# Appendix: One electron on two distant centres in the local spin-density approximation

**Conventions.** One carrier of mass $m^*$ moves in a medium of relative permittivity $\varepsilon_r$, around two fixed centres A and B of charge $+e$ at distance $R$. Lengths are in units of $a^*=4\pi\varepsilon_0\varepsilon_r\hbar^2/(m^*e^2)$ and energies in units of $E^*=e^2/(4\pi\varepsilon_0\varepsilon_r a^*)$. For $m^*=m_e$ and $\varepsilon_r=1$ these are the bohr and the hartree, and the system is H$_2^+$. The energy functional is

$$E=T+V+U[n]+E_x[n]+\frac1R,\qquad U[n]=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

$T$ is the kinetic energy, $V$ the attraction to both centres and $E_x$ the exchange energy in the local spin-density approximation (LSDA). Correlation is left out. The orbitals are frozen: $\phi_A=\pi^{-1/2}e^{-r_A}$, and likewise $\phi_B$, with densities $n_A=\phi_A^2$ and $n_B=\phi_B^2$. The subscript 1 marks values for one centre that holds the whole electron.

## Problem 1. The one-centre values

Find $U_1$ and $E_{x1}$ for the 1s density $n_1=e^{-2r}/\pi$ of one spin-polarised electron.

**Solution.** The electrostatic potential of $n_1$ follows from the charge inside and outside the radius $r$:

$$v(r)=\frac1r\int_0^r4x^2e^{-2x}dx+\int_r^\infty4x\,e^{-2x}dx=\frac1r-e^{-2r}\left(1+\frac1r\right).$$

Hence

$$U_1=\frac12\int n_1v\,d^3r=2\int_0^\infty\left[r e^{-2r}-(r^2+r)e^{-4r}\right]dr=\frac5{16}.$$

For an unpolarised density, Dirac's exchange energy is $-C_x\int n^{4/3}d^3r$ with $C_x=\frac34(3/\pi)^{1/3}$. The spin-scaling relation $E_x[n_\uparrow,n_\downarrow]=\frac12E_x[2n_\uparrow]+\frac12E_x[2n_\downarrow]$, in which each term on the right is the unpolarised functional, gives for $n_\uparrow=n$, $n_\downarrow=0$

$$E_x[n]=-2^{1/3}C_x\int n^{4/3}\,d^3r .$$

With $\int n_1^{4/3}d^3r=4\pi^{-1/3}\cdot2\left(\frac38\right)^3=\left(\frac34\right)^3\pi^{-1/3}$ this becomes

$$E_{x1}=-\left(\frac34\right)^4\left(\frac6{\pi^2}\right)^{1/3}.$$

The values are $U_1=$ 0.3125 and $E_{x1}=$ −0.2680, in units of $E^*$. Exact exchange of one electron equals $-U_1$. The LSDA therefore leaves a self-interaction error of $U_1+E_{x1}=$ 0.0445 on a single centre.

## Problem 2. Half an electron on each centre

The electron occupies $\phi=(\phi_A+\phi_B)/\sqrt{2(1+S)}$, with the overlap $S=\int\phi_A\phi_B\,d^3r=e^{-R}(1+R+R^2/3)$. Find $U+E_x$ at large $R$, up to terms that decay exponentially.

**Solution.** The density is

$$n=\frac{n_A+n_B}2+\delta,\qquad \delta=\frac{\phi_A\phi_B-S(n_A+n_B)/2}{1+S}.$$

*Hartree energy.* The integral of $|\delta|$ is at most $2S$. The potential of each 1s density is at most 1, and $\phi_A\phi_B\le(n_A+n_B)/2$, so the potentials of $(n_A+n_B)/2$ and of $\delta$ are both bounded. The change of $U$ due to $\delta$ is then at most a constant times $S$, which decays exponentially. What remains is

$$U=\frac14U_1+\frac14U_1+\frac14\iint\frac{n_A(\mathbf r)\,n_B(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

The double integral is the interaction of two spherical unit charges. It equals $1/R$ up to exponentially decaying terms, because $v(r)$ differs from $1/r$ by such a term.

*Exchange energy.* In the half-space nearer to A, $\phi_B\le\phi_A$ and $\phi_B\le\pi^{-1/2}e^{-R/2}$. There $|n-n_A/2|\le\frac32\phi_A\phi_B+\frac12S\phi_A^2$, and both densities are at most $2\phi_A^2$. The mean value theorem gives

$$\left|n^{4/3}-\left(\frac{n_A}2\right)^{4/3}\right|\le\frac43\,(2\phi_A^2)^{1/3}\left(\frac32\phi_A\phi_B+\frac12S\phi_A^2\right).$$

The integral of the right-hand side decays exponentially with $R$. So does the part of $\int(n_A/2)^{4/3}d^3r$ beyond the midplane, where $r_A\ge R/2$. The same holds for B, and the two halves add:

$$E_x\to2\left(\frac12\right)^{4/3}E_{x1}=2^{-1/3}E_{x1}.$$

Together,

$$\boxed{\,U+E_x\to\frac{U_1}2+2^{-1/3}E_{x1}+\frac1{4R}\,}$$

Splitting the electron equally between the centres, instead of keeping it on one, halves the summed Hartree self-energy, but it multiplies the summed exchange energy by $2^{-1/3}$, which is larger than one half. The two changes do not cancel.

## Problem 3. The dissociation limit

Add the remaining energy terms. Compare the result with the LSDA energy of one neutral centre and one distant bare centre.

**Solution.** Let $h$ be the kinetic energy operator plus the attraction to both centres. Since $\phi_A$ and $\phi_B$ are eigenfunctions of their own one-centre problems with eigenvalue $-\frac12$,

$$h_{AA}=-\frac12-v(R),\qquad h_{AB}=-\frac S2-e^{-R}(1+R).$$

Hence

$$T+V+\frac1R=\frac{h_{AA}+h_{AB}}{1+S}+\frac1R=-\frac12+\frac1R-\frac{v(R)+e^{-R}(1+R)}{1+S}\to-\frac12 .$$

The terms in $1/R$ cancel here, and the rest decays exponentially. The $1/(4R)$ of the Hartree energy has no counterpart in the local exchange energy and survives:

$$E_{\text{shared}}(R)\to-\frac12+\frac{U_1}2+2^{-1/3}E_{x1}+\frac1{4R}.$$

With the whole electron on one centre, $E_{\text{local}}=-\frac12+U_1+E_{x1}$. The difference at infinite separation is

$$\Delta=-\frac{U_1}2+\left(2^{-1/3}-1\right)E_{x1}=-\frac5{32}+\left(1-2^{-1/3}\right)\left(\frac34\right)^4\left(\frac6{\pi^2}\right)^{1/3}.$$

Its value is $\Delta=$ −0.101 $E^*$. For H$_2^+$ with frozen 1s densities, the shared state thus ends 0.101 hartree below the exchange-only LSDA limit H + H$^+$. The energy of the shared state comes down to its own, lower limit from above, along the repulsive tail $1/(4R)$.

With exact exchange, $U+E_x=0$ for any one-electron density. Both states then have the energy $-\frac12$, and the tail is absent. Measured from this common value, the LSDA places the localised state at 0.0445 $E^*$ and the shared state at −0.0565 $E^*$. The errors have opposite signs, and both widen the gap.

## Problem 4. The sharing that the functional selects

Let $\phi\propto\sqrt q\,\phi_A+\sqrt{1-q}\,\phi_B$ with $0\le q\le1$. Which $q$ minimises the large-$R$ energy, and what does a self-interaction correction change?

**Solution.** The steps of Problems 2 and 3, with weights $q$ and $1-q$, give

$$E(q)=-\frac12+\left[q^2+(1-q)^2\right]U_1+\left[q^{4/3}+(1-q)^{4/3}\right]E_{x1}+\frac{q(1-q)}R .$$

By symmetry $E'(\frac12)=0$. At the end point,

$$E'(0)=-2U_1+\frac43|E_{x1}|+\frac1R ,$$

which is negative for $R>R_c=\left(2U_1-\frac43|E_{x1}|\right)^{-1}=$ 3.74 $a^*$. The second derivative is

$$E''(q)=4U_1-\frac2R-\frac49|E_{x1}|\left[q^{-2/3}+(1-q)^{-2/3}\right].$$

The bracket is convex and symmetric about $q=\frac12$, so it falls on $(0,\frac12)$, and $E''$ rises there. Thus $E'$ is convex on this interval and lies below the chord from $E'(0)<0$ to $E'(\frac12)=0$. So $E$ falls from $q=0$ to $q=\frac12$ and, by symmetry, rises from there to $q=1$. For $R>R_c$ the minimum of this expression is equal sharing.

The Perdew–Zunger correction, restricted here to exchange, subtracts $U[|\phi|^2]+E_x[|\phi|^2]$ for the occupied orbital. The energy becomes $T+V+1/R\to-\frac12$ for every $q$. This removes the preference for equal sharing and the tail $q(1-q)/R$ together.

The LSDA energy falls from both end points to a minimum at equal sharing, which is deeper at larger $R$, while the corrected energy is the same for every $q$. The curves show the large-$R$ expression for $E(q)$, measured from $-\frac12$, at $R=$ 10 $a^*$, at $R=$ 20 $a^*$ and in the limit $R\to\infty$.

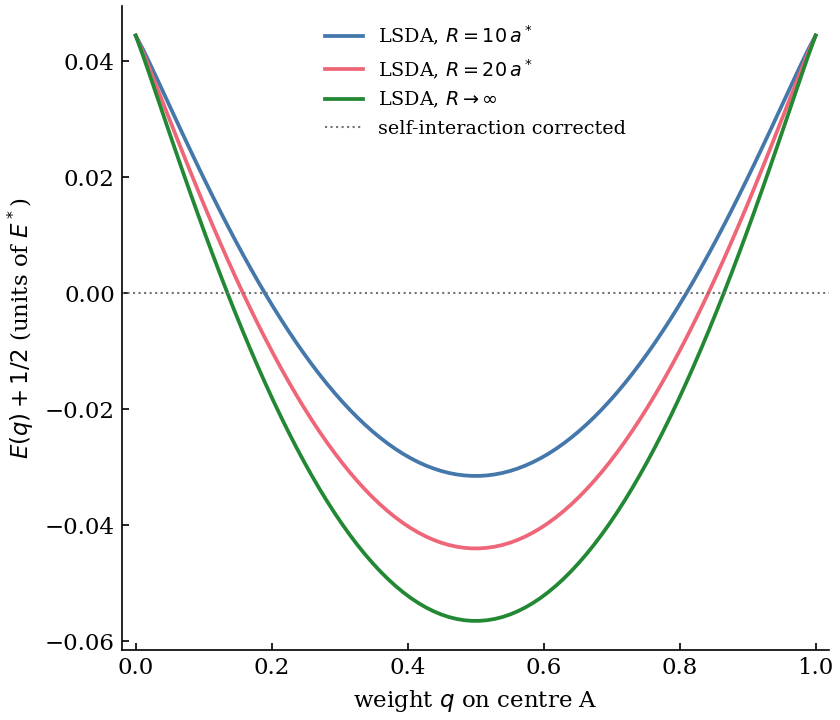

## Problem 5. A singly ionised donor pair

Two hydrogenic donors in a model semiconductor share one electron. The band has a single isotropic valley with an assumed effective mass of 0.3 $m_e$, and the assumed relative permittivity is 12. The donors are 30 nm apart. Find the LSDA energies of the localised and the shared state.

**Solution.** The Hamiltonian of the pair is

$$H=-\frac{\hbar^2}{2m^*}\nabla^2-\frac{e^2}{4\pi\varepsilon_0\varepsilon_r}\left(\frac1{r_A}+\frac1{r_B}-\frac1R\right).$$

In units of $a^*$ and $E^*$ it is the Hamiltonian of H$_2^+$. The exchange energy of a uniform gas follows from a determinant of plane waves, which does not contain the mass. It scales with $e^2/(4\pi\varepsilon_0\varepsilon_r)$, so the LSDA functional also keeps its form in these units, and the results above carry over.

The units are $a^*=$ 2.12 nm and $E^*=$ 56.7 meV. The separation is $R=$ 14.2 $a^*$, which exceeds $R_c$, and the overlap is $S=$ 5.7 × 10⁻⁵. With the exponentially decaying terms dropped, the energies relative to the exact-exchange value $-\frac12E^*$ are:

| State | Energy ($E^*$) | Energy (meV) |
|---|---|---|
| Electron on one donor | 0.0445 | 2.52 |
| Shared equally, $R\to\infty$ | −0.0565 | −3.20 |
| Shared equally, given $R$ | −0.0389 | −2.20 |

At infinite separation the shared state lies 5.72 meV below the localised one. At the given separation the tail

$$\frac{E^*a^*}{4R}=\frac{e^2}{16\pi\varepsilon_0\varepsilon_rR}\qquad(R\text{ in units of length})$$

adds 1.00 meV to the shared state and nothing to the localised one. The gap is then 4.72 meV. In this model the LSDA places half an electron on each donor, although exact exchange with the same frozen orbitals gives both states the same energy up to exponentially decaying terms.